# Four-wave mixing in a nitride spiral: why is there so little gain at my "phase-matched" signal?

## Question

I am modelling a low-loss silicon nitride spiral of length $L=$ 1 m, pumped at 1550 nm (vacuum wavelength) with $P=$ 2 W in the guide. The model sets the loss to zero and leaves the pump undepleted. Its assumed parameters are:

- $\gamma=$ 1 W⁻¹ m⁻¹, the same for all waves
- $\beta_2=$ −1 ps²/km and $\beta_4=$ −0.005 ps⁴/km at the pump frequency, with all derivatives above the fourth set to zero

The signal sits at $\omega_s=\omega_p+\Omega$ and the idler at $\omega_i=\omega_p-\Omega$, with $\Omega>0$. Where should I put the signal for the highest gain?

**My attempt (wrong, and I can't find the bad line):**

1. The gain peaks at $\Delta\beta=\beta_s+\beta_i-2\beta_p=-2\gamma P$, where it is $\cosh^2(\gamma PL)$.
2. The mismatch is $\Delta\beta=\beta_2\Omega^2$.
3. Hence $\Omega=\sqrt{2\gamma P/|\beta_2|}=$ 63.2 rad/ps, which is a signal at 1473.3 nm with a gain of 11.5 dB.

When I integrate the coupled equations numerically at that wavelength, taking $\beta$ from the full polynomial at all three frequencies, I get 0.483 dB.

## Answer

Line 2 is the faulty one. It drops the fourth-order dispersion, which at your signal spacing is larger than the term you kept.

### The symptom

Your two calculations use different mismatches. Line 2 gives $\Delta\beta=$ −4 m⁻¹. Adding up $\beta_s+\beta_i-2\beta_p$ from the polynomial at the same three frequencies gives −10.7 m⁻¹.

### The gain, derived

Take fields $\propto A\,e^{i(\beta z-\omega t)}$ with $|A|^2$ as power, in one mode and one polarisation, with an instantaneous Kerr response. The signal and idler are weak, and no idler enters. With $A_p=\sqrt P\,e^{i\gamma Pz}$,

$$\frac{dA_s}{dz}=2i\gamma P A_s+i\gamma A_p^2A_i^*e^{-i\Delta\beta z},$$

and the same holds with $s$ and $i$ exchanged. Substituting $A_{s,i}=B_{s,i}\,e^{i(\gamma P-\Delta\beta/2)z}$ removes the explicit $z$-dependence:

$$\frac{d}{dz}\begin{pmatrix}B_s\\B_i^*\end{pmatrix}=i\begin{pmatrix}\kappa&\gamma P\\-\gamma P&-\kappa\end{pmatrix}\begin{pmatrix}B_s\\B_i^*\end{pmatrix},\qquad \kappa=\gamma P+\frac{\Delta\beta}{2}.$$

The square of this matrix, including the factor $i$, is $g^2$ times the identity, with

$$g^2=(\gamma P)^2-\kappa^2=-\tfrac14\Delta\beta\,(\Delta\beta+4\gamma P).$$

Therefore $B_s(L)=B_s(0)\,[\cosh gL+i(\kappa/g)\sinh gL]$. For real $g$ this gives

$$G_s=1+\left(\frac{\gamma P}{g}\right)^2\sinh^2 gL.$$

Exponential gain needs $g^2>0$, which means $-4\gamma P<\Delta\beta<0$. Outside that band, set $g=iq$ with $q$ real:

$$G_s=1+\left(\frac{\gamma P}{q}\right)^2\sin^2 qL.$$

At a band edge, the limit $g\to0$ gives $G_s=1+(\gamma PL)^2$.

For $x>0$, $\sinh x/x$ exceeds 1 and grows with $x$, while $|\sin x/x|$ stays below 1. At fixed $P$ and $L$ the gain is therefore highest where $g^2$ is highest. That is at $\kappa=0$, or $\Delta\beta=-2\gamma P$, so your line 1 is right.

### The mended mismatch

Expand $\beta(\omega_p\pm\Omega)$ about the pump. The odd orders cancel in the sum, and the even ones add:

$$\Delta\beta=\beta_2\Omega^2+\frac{\beta_4}{12}\Omega^4.$$

The series stops there because your polynomial does. Setting $\Delta\beta=-2\gamma P$ gives a quadratic in $\Omega^2$. With both coefficients negative, it has one positive root:

$$\Omega^2=\frac{6}{|\beta_4|}\left(\sqrt{\beta_2^2+\tfrac23\gamma P|\beta_4|}-|\beta_2|\right).$$

This gives $\Omega=$ 46.1 rad/ps. **Put the signal at 1493.4 nm**; the idler then appears at 1611.1 nm.

### Size of the error

| | Your placement | Mended placement |
|---|---|---|
| $\Omega$ (rad/ps) | 63.2 | 46.1 |
| Signal wavelength (nm) | 1473.3 | 1493.4 |
| $\Delta\beta$ from both orders (m⁻¹) | −10.7 | −4 |
| Gain from both orders (dB) | 0.483 | 11.5 |

The signal was misplaced by 20.1 nm. The exponential band ends at $-4\gamma P=$ −8 m⁻¹, and your mismatch lies below that. The oscillating formula therefore applies, and it reproduces your numerical result. The attempt overstated the gain at its own wavelength by 11.0 dB.

The signal spacing $\Omega$ is varied in the plot, which shows the gain with and without the fourth-order term for $P=$ 2 W, $L=$ 1 m and $\gamma=$ 1 W⁻¹ m⁻¹, with $\beta_2$ and any $\beta_4$ included kept at your values. Both curves reach the same peak height, but the fourth-order term moves the peak to a smaller $\Omega$. At your placement the curve for $\beta_2$ alone is at its maximum, while the one with both orders has already dropped to 0.483 dB.

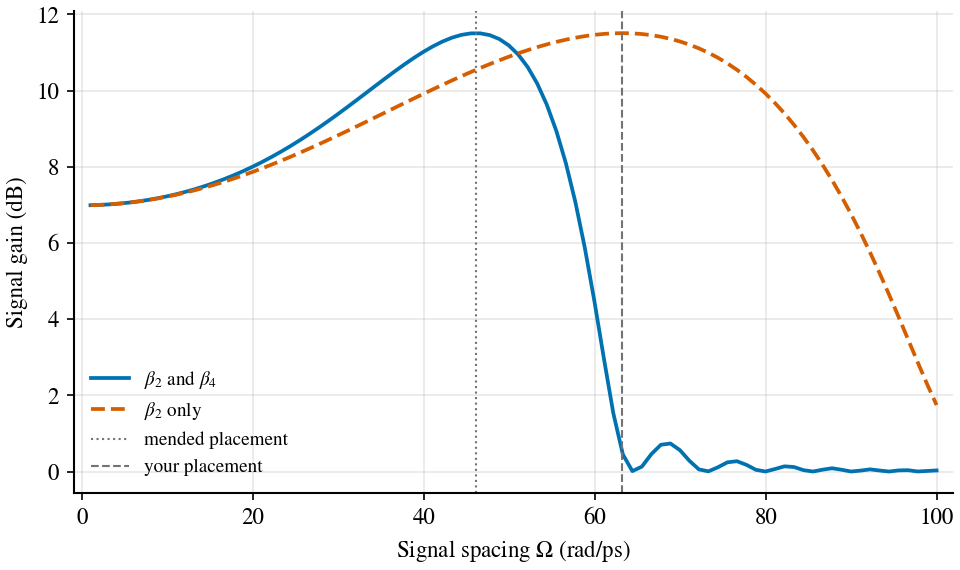

The ratio of the fourth-order to the second-order term shows how the slip grows with spacing:

$$\frac{\beta_4\Omega^2}{12\,\beta_2}.$$

At your placement it equals 1.67. Within this model, line 2 is justified when $\Omega^2\ll12|\beta_2/\beta_4|$.